Question: How does the first hyperpolarisability of a polar molecule respond when its bond is changed?

I am modelling a polar diatomic process gas, of the hydrogen-halide kind, with two orthonormal orbitals and two electrons. Orbital A sits at z = −d/2 with energy −Δ, orbital B sits at z = +d/2 with energy +Δ, and the matrix element between them is −t, with t > 0. Each site carries a fixed core of charge +e, the operator z is diagonal in the two orbitals, and to begin with the electrons do not interact. My parameters are assumed round values: d = 1.3 Å, t = 4 eV, and either Δ = 1 eV (molecule I) or Δ = 3 eV (molecule II).

I want the static first hyperpolarisability β along the bond. It is a third derivative of the energy, yet Wigner's 2n+1 theorem says that the first-order wavefunction determines it. How does that work in intermediate normalisation? And can I use it to predict the sign and size of the change in β if I reverse the polarity, move the origin, raise Δ, raise t, stretch the bond, apply a bias field, or let the electrons repel each other?

Answer

For non-interacting electrons in two orbitals, the theorem turns β into a product of three factors: a squared transition moment, a difference of dipole moments and an inverse squared gap. Following these factors gives the sign and size of the response to each of your changes except the repulsion, whose effect is predicted from its first-order energy shift. All numbers below belong to the model with your assumed parameters.

The theorem

Let H = H₀ + FV, with H₀ and V Hermitian matrices and F real. Take a non-degenerate level of H₀ with normalised eigenvector |0⟩. For small enough |F| its energy and state are power series,

ε(F) = Σ E(m) Fᵐ,   |ψ⟩ = Σ Fᵐ |m⟩,   m = 0, 1, 2, …

The label m in E(m) and |m⟩ is the order. Intermediate normalisation means ⟨0|ψ⟩ = 1, so ⟨0|m⟩ = 0 for m ≥ 1. Collecting the terms in Fᵐ of H|ψ⟩ = ε|ψ⟩ gives, for m ≥ 1,

(H₀ − E(0))|m⟩ = −V|m−1⟩ + Σ[l=0..m−1] E(m−l)|l⟩.   (1)

Projection on ⟨0| yields

E(m) = ⟨0|V|m−1⟩.   (2)

In this form E(3) needs |2⟩. To move orders from the ket to the bra, define

S(i,j) = ⟨i|V|j⟩ − Σ[k=1..i] Σ[l=1..j] E(i+j+1−k−l)⟨k|l⟩,

with empty sums equal to zero. By (2), S(0,j) = E(j+1).

For i ≥ 0 and j ≥ 1, evaluate ⟨i+1|H₀ − E(0)|j⟩ twice with (1), once acting to the right and once to the left. The overlaps with |0⟩ vanish, and equating the two results gives

⟨i+1|V|j−1⟩ − Σ[l=1..j−1] E(j−l)⟨i+1|l⟩ = ⟨i|V|j⟩ − Σ[k=1..i] E(i+1−k)⟨k|j⟩.

Subtract Σ[k=1..i] Σ[l=1..j−1] E(i+j+1−k−l)⟨k|l⟩ from both sides. The left side becomes S(i+1,j−1) and the right side S(i,j). Thus S depends on its arguments through their sum, and S(i,j) = S(0,i+j) = E(i+j+1). The choices (i,j) = (n,n) and (n−1,n) give the theorem:

E(2n+1) = ⟨n|V|n⟩ − Σ[k=1..n] Σ[l=1..n] E(2n+1−k−l)⟨k|l⟩,   (3)

E(2n) = ⟨n−1|V|n⟩ − Σ[k=1..n−1] Σ[l=1..n] E(2n−k−l)⟨k|l⟩.   (4)

Every energy on the right is of lower order than the one on the left. By induction, the states through order n fix the energy through order 2n+1. For n = 1,

E(3) = ⟨1|V|1⟩ − E(1)⟨1|1⟩.   (5)

The starting value of β

Let F be a uniform static field along +z, and define the dipole moment μ, the polarisability α and β by the energy of the molecule,

Emol(F) = Emol(0) − μF − αF²/2 − βF³/6 − …

For one electron, of charge −e, the perturbation is V = ez. In the basis (A, B) this is V = diag(−a, a), with a = ed/2. The field energies of the two cores cancel. Both electrons occupy the lower level with opposite spins, so Emol = 2ε up to a constant, and β = −12E(3).

Write

W = √(Δ² + t²),   p = Δ/W,   q = t/W,   p² + q² = 1.

The lower state |0⟩ has energy −W and components (√((1+p)/2), √((1−p)/2)). The upper state |x⟩ has energy +W and components (−√((1−p)/2), √((1+p)/2)). Hence

E(1) = ⟨0|V|0⟩ = −ap,   ⟨x|V|x⟩ = ap,   ⟨x|V|0⟩ = aq.

The dipole moment is μ = 2ap = edp, so p measures the polarity of the bond. Equations (1) and (2) give

|1⟩ = −(aq/2W)|x⟩,   E(2) = −a²q²/(2W).

Introduce the transition moment M = aq, the difference D = ⟨x|V|x⟩ − ⟨0|V|0⟩ = 2ap and the gap G = 2W. Then (5) reads E(3) = M²D/G² = a³pq²/(2W²), and

β = −12M²D/G² = −6a³pq²/W² = −6a³Δt²/(Δ² + t²)^(5/2).   (6)

For Δ > 0, β is opposite in sign to μ. The reason is that β = dα/dF: a field along the dipole pushes the electrons further onto A, which widens the gap and weakens the transition moment, so α = 4M²/G falls.

As a check, the field adds aF to Δ, so that

ε(F) = −√((Δ + aF)² + t²).   (7)

The cubic Taylor coefficient of (7) is the E(3) just found. Its branch points, at aF = −Δ ± it, show that the series converges for |aF| < W.

In the atomic unit e³a₀³/Eh², with a₀ the Bohr radius and Eh the hartree, the starting values are:

Molecule I: p = 0.243, gap 8.25 eV, β = −111 a.u.
Molecule II: p = 0.600, gap 10 eV, β = −126 a.u.

Two changes settled by symmetry

Reversing the polarity, Δ → −Δ, reflects the molecule along z. It reverses D and leaves M² and G alone, so β changes sign and keeps its size. At Δ = 0 it vanishes.

Moving the origin to z₀ subtracts the constant ez₀ from both V and E(1). Equation (1) for |1⟩ contains the difference V − E(1), and (5) can be written ⟨1|V − E(1)|1⟩. Neither changes, and the core energy is linear in F, so β stays the same. The overlap term in (5) is what secures this. With the origin at the midpoint it supplies half of E(3).

Five changes predicted to first order

From here on Δ > 0, and a positive δβ/β means that |β| grows.

Change 1: raise Δ at fixed t and d.

A more polar bond has a larger D, but also a smaller M and a wider gap, so the factors compete. Per unit relative increase of Δ, D gains q², M² loses 2p² and 1/G² loses 2p². The sum is

δβ/β = (1 − 5p²) δΔ/Δ.   (8)

The gain wins for p² < 1/5, that is for Δ < t/2. At Δ = t/2 the magnitude peaks, with β = −96a³/(25√5 t²) = −147 a.u. Molecule I lies below this point and molecule II above it. The coefficients in (8) are +0.706 and −0.800, so |β| should rise in I and fall in II.

Change 2: raise t at fixed Δ and d.

Stronger coupling makes the bond less polar. Now M² gains 2p², while D loses q² and 1/G² loses 2q². Therefore

δβ/β = (5p² − 3) δt/t.   (9)

The losses win for p² < 3/5, which holds in both molecules. The coefficients are −2.71 and −1.20, so |β| should fall in both, and by the larger fraction in I.

Change 3: stretch the bond.

Assume that Δ stays fixed and that t ∝ d^(−s), with an assumed exponent s = 2. The product M²D carries a factor a³ ∝ d³, and t falls, which by (9) also raises |β| in these two molecules. The contributions add:

δβ/β = [3 + s(3 − 5p²)] δd/d.   (10)

The coefficients are +8.41 and +5.40. Per unit relative change, the bond length should therefore move β more than either Δ or t does.

Change 4: apply a bias field F₀ along +z.

The bias acts like an increase of Δ by aF₀. By (8) it should raise |β| in I and lower it in II, by the fraction (1 − 5p²)aF₀/Δ.

The theorem gives this term and the next one from zero-field states. Differentiating the energy series three times at F₀,

β(F₀)/β = 1 + 4[E(4)/E(3)]F₀ + 10[E(5)/E(3)]F₀² + …

Both new energies follow from one further state. Equation (1) with m = 2 gives |2⟩ = (a²pq/2W²)|x⟩. All overlaps are real, so (4) and (3) with n = 2 become

E(4) = ⟨1|V|2⟩ − E(1)⟨1|2⟩ − E(2)⟨1|1⟩ = a⁴q²(1 − 5p²)/(8W³),

E(5) = ⟨2|V|2⟩ − E(1)⟨2|2⟩ − 2E(2)⟨1|2⟩ − E(3)⟨1|1⟩ = a⁵pq²(7p² − 3)/(8W⁴).

These agree with the fourth and fifth Taylor coefficients of (7). Inserting them,

δβ/β = (1 − 5p²) aF₀/Δ + (5/2)(7p² − 3)(aF₀/W)² + …   (11)

The linear term is the predicted one and reverses with the bias. The quadratic term is negative in both molecules, since both have p² < 3/7, and it lowers |β| for either direction of the bias.

Change 5: switch on a repulsion.

Let it cost an energy U to put both electrons in the same orbital. In the non-interacting ground state the probability of this is [(1+p)² + (1−p)²]/4 = (1 + p²)/2. To first order in U the energy therefore rises by U(1 + p²)/2, with p evaluated at Δ + aF. Minus the third field derivative of this shift is the change in β. Since ∂³(p²)/∂Δ³ = 24pq²(2p² − 1)/W³, division by (6) gives

δβ/β = 2(2p² − 1) U/W.   (12)

A weak repulsion lowers |β| for Δ < t and raises it for Δ > t. Both molecules have Δ < t, so |β| should fall in both, and by the larger fraction in I.

The calculation

For changes 1 to 3, evaluate (6) at the new parameters. For change 4, evaluate it with Δ + aF₀ in place of Δ. A bias F₀ = 2 V/nm gives aF₀ = 0.130 eV, which lies inside the radius of convergence for both molecules.

For change 5, take an assumed U = 0.2 eV and use the three two-electron singlet states: both electrons on A, one on each site, both on B. In this basis H₀ has the rows

(U − 2Δ,  −√2 t,  0)
(−√2 t,  0,  −√2 t)
(0,  −√2 t,  U + 2Δ)

and V = diag(−2a, 0, 2a). Find the lowest eigenvector of H₀, solve (1) for |1⟩ with ⟨0|1⟩ = 0, and insert it in (5). This Hamiltonian describes both electrons, so here β = −6E(3). The results are −101 a.u. for I and −124 a.u. for II.

The table lists δβ/β in per cent. The predictions are the linear terms of (8) to (12).

Change | I, predicted | I, calculated | II, predicted | II, calculated
Δ up by 5 % | +3.53 | +3.43 | -4.00 | -4.09
t up by 5 % | -13.53 | -12.42 | -6.00 | -5.94
d up by 1 % | +8.41 | +8.72 | +5.40 | +5.47
Bias of 2 V/nm | +9.18 | +8.53 | -3.47 | -3.54
U = 0.2 eV | -8.56 | -8.34 | -2.24 | -2.31

Every prediction has the calculated sign and differs from the calculated change by less than a tenth of that change. For the bias, adding the quadratic term of (11), which comes from E(5) and hence from |1⟩ and |2⟩, gives +8.53 % for I and -3.55 % for II. Both are closer to the calculated values than the linear predictions.

The two molecules thus respond in the same direction to a stronger coupling, a longer bond and a weak repulsion. They respond in opposite directions to a larger Δ and to a bias, because they lie on opposite sides of the maximum of |β| at Δ = t/2.

Equation (6), plotted as |β| against Δ at t = 4 eV and d = 1.3 Å, shows this maximum, with molecule I on the rising side and molecule II on the falling side. Stretching the bond by 1 %, with t ∝ d^(−s) and s = 2, lifts the curve over the whole range shown. Raising t by 5 % lowers it at both molecules and lifts it only at large Δ, beyond about p² = 3/5, as (9) predicts.

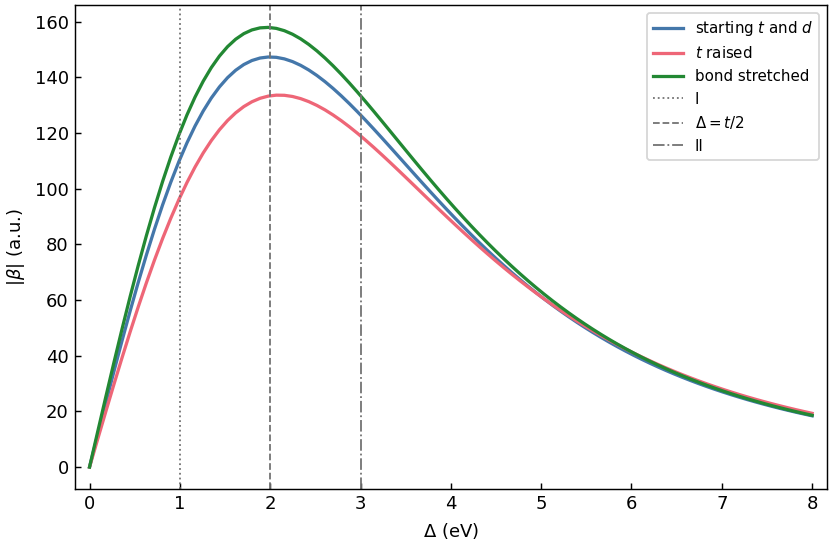

